Exchange-only pair correlation function and structure factor of the uniform electron gas

1. On the state that is averaged

Hartree atomic units are used: lengths are in bohr radii a₀, energies are in hartrees, and two electrons a distance r apart have the Coulomb energy 1/r. A cubic cell of side L and volume Ω = L³, with periodic boundary conditions, holds N electrons, M = N/2 of each spin, with M > 1. The density n = N/Ω defines the parameter rₛ through n = 3/(4πrₛ³). One letter serves for a vector and for its length; in dot products, and as a position or wave vector in the cell, it means the vector.

The orbitals are the plane waves φ(q; r) = exp(iq·r)/√Ω. The allowed wave vectors are q = (2π/L)m, where m has three integer components. The orbitals are orthonormal, because integration over the cell gives

∫ exp[i(q − q′)·r] d³r = Ω if q = q′, and 0 otherwise.   (1)

Both spins occupy the same set K, made of all allowed wave vectors up to some length, M in number. This closed-shell set contains −q along with q. The normalised wave function is

Ψ = D↑ D↓,   D = det[φ(qᵢ; rⱼ)]/√(M!),   (2)

where D↑ takes the first M positions and D↓ the remaining M. Angular brackets denote the average over |Ψ|², and "exchange-only" means evaluated in this state.

2. On where the spin variables have gone

The product (2) is not antisymmetric under the exchange of an up electron with a down electron, but it gives the averages of the fully antisymmetric state. Laplace expansion of the N × N determinant of spin orbitals yields one term for each of the N!/(M!)² ways of choosing the electrons with spin up. Each term is a spin function times a relabelled copy of (2), with a sign and the amplitude M!/√(N!).

The spin functions of different terms are orthogonal, so a spin-independent observable has no cross terms. If the observable is also symmetric in the electron labels, all diagonal terms are equal, and their weights add to one. The observables averaged in the pair density (3) and the structure factor (4), the estimators (6) and (7), and the potential energy have both properties, since they are built from sums over the positions of all electrons or of all pairs.

3. On the normalisation of g and S

The pair density counts ordered pairs of distinct electrons:

n₂(r, r′) = ⟨ Σ(i ≠ j) δ(r − rᵢ) δ(r′ − rⱼ) ⟩ = n² g(r − r′).   (3)

Here δ is the periodic Dirac function, and the second equality defines the pair correlation function g. A common shift of all electrons multiplies each determinant by a phase and leaves |Ψ|² unchanged. The density is therefore uniform, and n₂ depends on the difference r − r′. Dividing (3) by n shows that n g(r) is the mean density of the other electrons at displacement r from a given one.

For an allowed wave vector k, let ρₖ = Σⱼ exp(−ik·rⱼ). The structure factor is defined as the variance of ρₖ per electron:

S(k) = ( ⟨|ρₖ|²⟩ − |⟨ρₖ⟩|² )/N.   (4)

In the double sum |ρₖ|², the N terms with i = j each equal one. By (3), the remaining terms have the mean n²Ω ∫ g(r) exp(−ik·r) d³r. Uniform density gives ⟨ρₖ⟩ = N at k = 0 and zero otherwise, so by (1) the subtracted term can be written as n²Ω ∫ exp(−ik·r) d³r for every allowed k. Since n²Ω/N = n,

S(k) = 1 + n ∫ [g(r) − 1] exp(−ik·r) d³r.   (5)

The first 1 in (5) comes from pairing each electron with itself. The 1 inside the bracket comes from subtracting the mean.

4. On what a Monte Carlo run averages

Take a spherical shell with radii r₁ < r₂ ≤ L/2. It fits inside a cell centred on an electron, so its volume in that cell is V = 4π(r₂³ − r₁³)/3. For one configuration, let H be the number of unordered pairs whose nearest-image distance lies in the shell. Integrating (3) over one position in the cell and over the separation in the shell counts each such pair twice, so 2⟨H⟩ = Nn ∫ g d³r, with the integral taken over the shell. Hence

ĝ = 2H/(NnV)   (6)

has as its mean the volume average of g over the shell. For allowed k ≠ 0 the subtracted term in (4) vanishes, and

Ŝ = [ (Σⱼ cos k·rⱼ)² + (Σⱼ sin k·rⱼ)² ]/N   (7)

has the mean S(k). At k = 0 the expression (7) equals N, whereas (4) gives zero.

Expectation is linear, so sample means of (6) and (7) are unbiased if each configuration is distributed as |Ψ|², whether or not successive configurations are correlated. This is the variational estimator. If the configurations are distributed in proportion to ΦΨ, with Φ a projected function of the same sign as Ψ, a function A of the positions has instead the mixed mean ⟨Φ|A|Ψ⟩/⟨Φ|Ψ⟩. The two means agree when Φ is proportional to Ψ. This holds for imaginary-time projection with the kinetic operator alone, of which Ψ is an eigenfunction.

5. On the origin of the minus sign

Expand D and its complex conjugate over permutations P and P′ of the occupied orbitals. Then |D|² is 1/M! times a double sum, whose terms carry the sign sgn P × sgn P′. Because |D|² is symmetric, each of the M(M − 1) ordered pairs of up electrons contributes equally to (3). Their pair density n↑↑ is thus M(M − 1) times the integral of |D|² over all positions but the first two, which are set to r and r′.

By (1), a term survives this integration if P and P′ assign the same orbital to every integrated electron, and it vanishes otherwise. Two possibilities remain. Either P′ = P, with sign +1, or P′ differs from P by the interchange of the orbitals q and q′ of the first two electrons, with sign −1. The first gives 1/Ω², and the second gives −exp[i(q′ − q)·(r − r′)]/Ω².

Each ordered pair q ≠ q′ occurs in (M − 2)! permutations. The combinatorial factor is M(M − 1)(M − 2)!/M! = 1, and so

n↑↑(r, r′) = (1/Ω²) Σ(q ≠ q′) ( 1 − exp[i(q′ − q)·(r − r′)] ).   (8)

The summand is zero for q = q′, so these terms may be added without changing the sum. The two sums then run independently over K and factorise. Define

f(r) = (1/M) Σ(q in K) exp(iq·r).   (9)

This function is real, because K contains −q with q. It is an average of numbers of unit modulus, so |f| ≤ 1, and f(0) = 1. With M/Ω = n/2, equation (8) becomes n↑↑ = (n/2)² [1 − f(r − r′)²].

6. On the factor one half

The distribution |Ψ|² is the product of |D↑|² and |D↓|², so the up positions are statistically independent of the down positions. The pair density for opposite spins is then the product of the two densities, (n/2)². Dividing each spin-resolved pair density by (n/2)² gives

g↑↑ = 1 − f²,   g↑↓ = 1.

The sum in (3) contains four spin combinations, ↑↑, ↓↓, ↑↓ and ↓↑, each with the weight (n/2)²/n² = 1/4. Therefore

g(r) = (g↑↑ + g↑↓)/2 = 1 − f(r)²/2.   (10)

It follows that 1/2 ≤ g ≤ 1 and that g(0) = 1/2. At the position of a given electron, the density of its own spin vanishes and that of the opposite spin keeps its mean value.

7. On the hole in a finite cell

The exchange hole is the density deficit n[g(r) − 1] = −(n/2)f². In the integral of f² over the cell, (1) removes all terms with q ≠ q′, and the M remaining terms give Ω/M. Thus

n ∫ [g(r) − 1] d³r = −(n/2)(Ω/M) = −1.   (11)

No large-N limit has been taken. The same number follows by integrating (3) over both positions, which gives n²Ω ∫ g d³r = N(N − 1). Equation (11) therefore holds for any translationally invariant distribution of N electrons: it tests the normalisation of an estimator and cannot distinguish two such wave functions.

It also fixes the denominator of (6). If Nn = N²/Ω were replaced there by N(N − 1)/Ω, the estimated function would be gN/(N − 1). That function has the cell average one, so its hole would integrate to zero.

8. On S as a count of orbitals

Insert (10) into (5) and write f² as the double sum of exp[i(q′ − q)·r]/M². By (1), the integral selects the terms with q′ = q + k, each of which contributes Ω. Let C(k) be the number of vectors q in K for which q + k is also in K. Since (n/2)Ω/M² = 1/M,

S(k) = 1 − C(k)/M.   (12)

So S(k) is the fraction of occupied wave vectors that a shift by k carries into unoccupied ones. At k = 0 we have C = M and S = 0, which restates (11). When k exceeds the diameter of K, we have C = 0 and S = 1. Equations (10) and (12) give the means of the estimators in a finite closed-shell cell.

9. On the passage from the sum to a Bessel function

Let N and L grow through closed shells at fixed n. Each allowed wave vector occupies the volume (2π/L)³, and K fills a ball whose radius is called kF. Counting its points gives M = Ω(4πkF³/3)/(2π)³, so

n = kF³/(3π²),   kF = (9π/4)^(1/3)/rₛ.   (13)

For a finite cell, (13) is taken as the definition of kF.

At fixed r, (9) is a Riemann sum for the average of exp(iq·r) over the ball. The average over the directions of q is (1/2) ∫ exp(iqrμ) dμ, with the direction cosine μ running from −1 to 1, and equals sin(qr)/(qr). With x = kF r and u = qr, the radial average is

f = (3/x³) ∫₀ˣ u sin u du = 3(sin x − x cos x)/x³ = 3j₁(x)/x.   (14)

The integral is done by parts. The spherical Bessel functions used here are j₀(x) = (sin x)/x and j₁(x) = (sin x)/x² − (cos x)/x. Substitution in (10) gives the first result:

g(r) = 1 − (9/2) [ j₁(kF r)/(kF r) ]².   (15)

The 9 is the square of the 3 that makes f(0) = 1, and the 2 is the spin factor of note 6.

10. On the shape of g

The series sin x − x cos x = x³/3 − x⁵/30 + x⁷/840 − … gives f = 1 − x²/10 + x⁴/280 − …, and so

g = 1/2 + x²/10 − 3x⁴/350 + … .

There is no term linear in r, so g leaves the origin with zero slope. It touches its upper bound 1 at the positive zeros of j₁, which solve tan x = x. The first of them is x₁ = 4.493.

For large x, the double-angle formulas give

j₁² = (1 + cos 2x)/(2x²) − (sin 2x)/x³ + (1 − cos 2x)/(2x⁴).   (16)

The leading term of g − 1 is therefore −9(1 + cos 2x)/(4x⁴). It oscillates in r with the wave number 2kF and is nowhere positive.

11. On whether the hole survives the limit

The limit in note 9 was taken at fixed r, while the region of integration in (11) grows with L. The sum rule for (15) therefore needs its own proof. Let Q(X) be the integral of the hole over a sphere of radius X/kF. With (13) and (15),

Q(X) = (4πn/kF³) ∫ x²(g − 1) dx = −(6/π) ∫ j₁² dx,

both integrals running from 0 to X. Differentiating the definitions gives j₀′ = −j₁ and j₁′ = j₀ − 2j₁/x. Two identities follow, in each of which the products j₀j₁ cancel:

d/dx [ j₀² + j₁² ] = −4j₁²/x,   (17)

d/dx [ x(j₀² + j₁²) ] = j₀² − 3j₁².   (18)

Integration by parts shows that the integral of j₀² = (sin²x)/x² from 0 to X is Si(2X) − Xj₀(X)². Here Si(z) is the integral of (sin t)/t from 0 to z. Integrating (18) and solving for the integral of j₁² then gives

Q(X) = −(2/π) ( Si(2X) − X[ 2j₀(X)² + j₁(X)² ] ).   (19)

The Dirichlet integral Si(∞) = π/2, with one integration by parts of its tail, gives Si(2X) = π/2 − (cos 2X)/(2X) + O(1/X²). The subtracted term in (19) is (3 − cos 2X)/(2X) + O(1/X²). The cosines cancel, leaving

Q(X) = −1 + 3/(πX) + O(1/X²).   (20)

The hole of the infinite gas thus integrates to −1, and the part of it outside a sphere falls as the inverse of the radius.

12. On the cubic polynomial

In the limit of note 9, the ratio C(k)/M becomes the volume common to two balls of radius kF, with centres k apart, divided by the volume of one ball. For k < 2kF the common region is a lens made of two equal caps, which meet in the plane midway between the centres.

Measure z from one centre towards the other. The cap belonging to this ball extends from z = k/2 to z = kF, and its cross-section is a disc of area π(kF² − z²). Integrating over z and doubling gives the volume of the lens:

2π [ kF²z − z³/3 ] from k/2 to kF = 4πkF³/3 − πkF²k + πk³/12.

For k ≥ 2kF the common volume is zero. Dividing by 4πkF³/3 and using (12) gives the second result:

S(k) = 3k/(4kF) − k³/(16kF³) for k < 2kF,
S(k) = 1 for k ≥ 2kF.   (21)

The linear term is the cross-section πkF² of the ball times the displacement k, divided by the volume of the ball. With y = k/kF, the first line factorises as 1 − S = (2 − y)²(4 + y)/16. The double zero shows that S and its slope are continuous at y = 2. The second derivative d²S/dy² jumps there from −3/4 to 0.

13. On the agreement of the two limits

Equations (15) and (21) came from separate limits, so it remains to show that they are still related by (5). For the infinite gas the inverse of (5) is

g − 1 = (1/n) ∫ [d³k/(2π)³] (S − 1) exp(ik·r).

The angular average of note 9 and the density (13) reduce this to

g − 1 = (3/(2x)) ∫₀² p(y) sin(xy) dy,   (22)

where p(y) = y(S − 1) = −y + 3y²/4 − y⁴/16. Repeated integration by parts ends after five terms and gives the antiderivative

−p cos(xy)/x + p′ sin(xy)/x² + p″ cos(xy)/x³ − p‴ sin(xy)/x⁴ − p⁗ cos(xy)/x⁵.

The end values needed are p(0) = p(2) = p′(2) = 0, p″(0) = 3/2, p″(2) = −3/2, p‴(2) = −3 and p⁗ = −3/2. The integral in (22) is therefore

−3(1 + cos 2x)/(2x³) + 3(sin 2x)/x⁴ − 3(1 − cos 2x)/(2x⁵).

By (16) this equals −3j₁²/x, and multiplication by 3/(2x) returns (15).

The end values also identify the two parts of the tail found in note 10. The smooth part −9/(4x⁴) comes from p″(0), which is twice the slope dS/dy at the origin. The oscillating part −9(cos 2x)/(4x⁴) comes from p″(2), which is twice the value of d²S/dy² just below y = 2.

14. On why the energy contains g − 1

Let the infinite gas lie in a uniform positive background of charge density n. Replace 1/r for the moment by v(r) = exp(−λr)/r with λ > 0, so that each contribution to the potential energy is finite. Per electron, the electron–electron term is (n/2) ∫ g v d³r, where the 1/2 corrects for the ordered pairs in (3). The electron–background term is −n ∫ v d³r, and the background's own energy is (n/2) ∫ v d³r. Their sum is (n/2) ∫ (g − 1) v d³r.

The Fourier transform of v is 4π/(k² + λ²), and that of n(g − 1) is S − 1. Both v and g − 1 are square integrable, so Parseval's theorem turns the sum into an integral over k. Now let λ tend to zero. Dominated convergence applies on both sides: |g − 1|/r is integrable because g − 1 is bounded and falls as 1/r⁴, and |S − 1|/k² is integrable in three dimensions because S − 1 is bounded and vanishes beyond 2kF. The limit is the exchange energy per electron:

εₓ = (n/2) ∫ [(g − 1)/r] d³r = (1/2) ∫ [d³k/(2π)³] (4π/k²)(S − 1).   (23)

15. On evaluating the energy both ways

In wave-vector space, d³k = 4πk² dk cancels the 1/k² of the interaction, and the constants combine to (1/2)(4π)²/(2π)³ = 1/π. With (21),

εₓ = (kF/π) ∫₀² (3y/4 − y³/16 − 1) dy = (kF/π)(3/2 − 1/4 − 2) = −3kF/(4π).   (24)

In real space, (13) and (15) turn the first form of (23) into −(3kF/π) times the integral of j₁²/x from 0 to ∞. By (17), and because j₀(0) = 1 and j₁(0) = 0, the integral from 0 to X equals W(X)/4, where

W(X) = 1 − j₀(X)² − j₁(X)².   (25)

As X grows, W tends to 1, and (24) is recovered. Thus W(X) is the fraction of the exchange energy that comes from separations below X/kF. The missing fraction is 1/X² + O(1/X³), so it falls with one more power of the radius than the missing part of the hole in (20).

16. On the range of the results

Equations (10), (11) and (12) rest on the single determinant (2), equal spin populations, closed shells and periodic boundary conditions. Equations (15), (19) and (21) use in addition the limit of infinite size at fixed density. Equations (24) and (25) use also the Coulomb interaction and the uniform neutralising background. The interaction enters as an observable averaged in the fixed state (2), so εₓ is the term of first order in the interaction strength in the energy per electron. In the infinite gas the density enters g and S through kF alone, and by (13) and (24) the exchange energy is proportional to 1/rₛ.

17. A numerical illustration: a model of sodium

Represent sodium by the uniform gas with an assumed density parameter rₛ = 3.93. All numbers below belong to this model. The density is n = 2.65 × 10²² cm⁻³, and (13) gives kF = 0.4883/a₀, or 9.23 nm⁻¹. The structure factor reaches 1 at 2kF = 18.5 nm⁻¹. By (24), the exchange energy per electron is εₓ = −0.1166 hartree, or −3.17 eV.

Choose a simulation cell with N = 54 electrons. Its side is L = 1.27 nm. Equations (15), (19) and (25) give the following values for the infinite gas at three radii: rₛ, the first zero of j₁, and the largest radius L/2 allowed in the estimator (6).

r = rₛ = 0.208 nm:   g = 0.771,   Q = -0.322,   W = 0.573
r = x₁/kF = 0.487 nm:   g = 1.000,   Q = -0.790,   W = 0.953
r = L/2 = 0.634 nm:   g = 0.996,   Q = -0.826,   W = 0.967

At r = L/2 the function g is within one per cent of 1. Yet 17.4 per cent of the hole of the infinite gas lies outside that radius, together with a smaller share, 3.3 per cent, of its exchange energy.

The function g rises from 1/2 and stays close to 1 beyond the first zero x₁ of j₁, while the enclosed part of the hole, −Q, approaches 1 much more slowly than the enclosed part W of the exchange energy. The curves follow from (15), (19) and (25) for the infinite gas and are drawn against kF r, so they hold at any density. The vertical lines mark x₁ = 4.493 and the radius L/2 of the cell with N = 54 electrons, where kF r = 5.85.

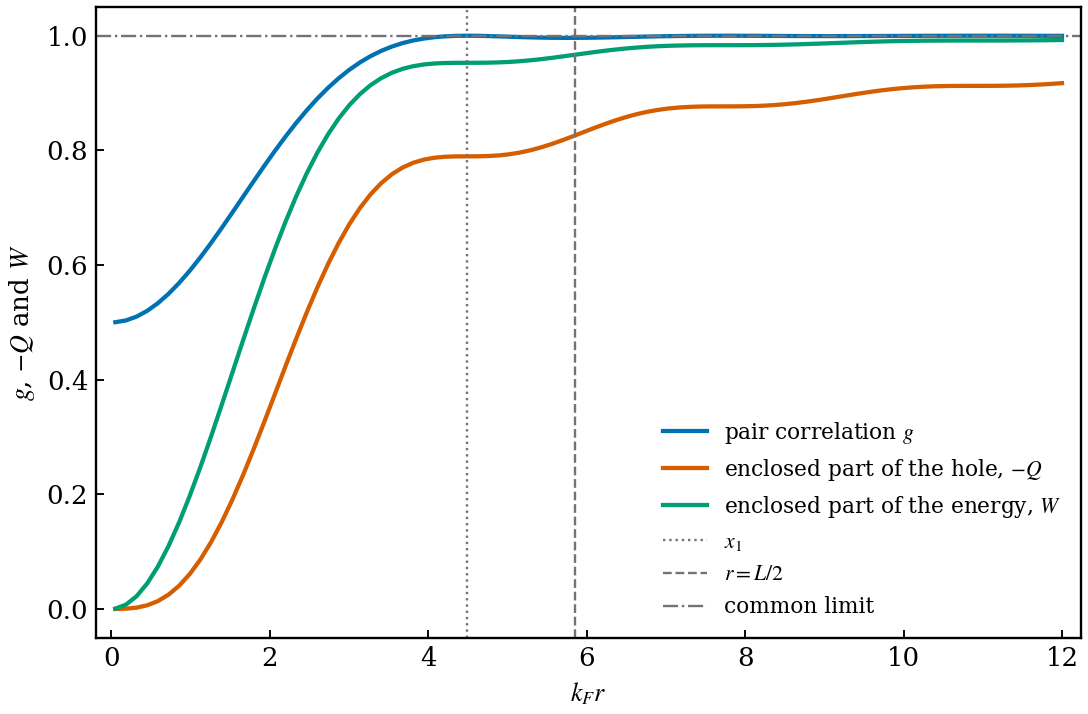

In the finite cell each spin occupies the M = 27 vectors with m² ≤ 3. These are the vectors whose components are −1, 0 or 1, so K is a cube of 3 × 3 × 3 points. Take k = (2π/L)m with components m₁, m₂, m₃. Along each axis, 3 − |mᵢ| of the three occupied values remain occupied after the shift, as long as |mᵢ| ≤ 3. Equation (12) becomes

S = 1 − (3 − |m₁|)(3 − |m₂|)(3 − |m₃|)/3³,

and S = 1 if any |mᵢ| exceeds 3. This is the mean of the estimator (7) in the cell. It is listed beside the limit (21) at the same k.

m = (1, 0, 0):   k/kF = 0.537,   cell 0.333,   limit 0.393
m = (1, 1, 0):   k/kF = 0.760,   cell 0.556,   limit 0.543
m = (1, 1, 1):   k/kF = 0.931,   cell 0.704,   limit 0.648
m = (2, 0, 0):   k/kF = 1.075,   cell 0.667,   limit 0.728
m = (2, 2, 1):   k/kF = 1.612,   cell 0.926,   limit 0.947
m = (3, 0, 0):   k/kF = 1.612,   cell 1.000,   limit 0.947

The cell value lies below the limit in the first row and above it in the second. The last two rows have the same length of k and different cell values, so S in the cell depends on the direction of k. These differences are properties of the means and remain however many configurations are sampled. At the smallest wave vector, an unbiased variational calculation with this determinant has the mean 0.333, which is 15.2 per cent below the value 0.393 of the infinite gas.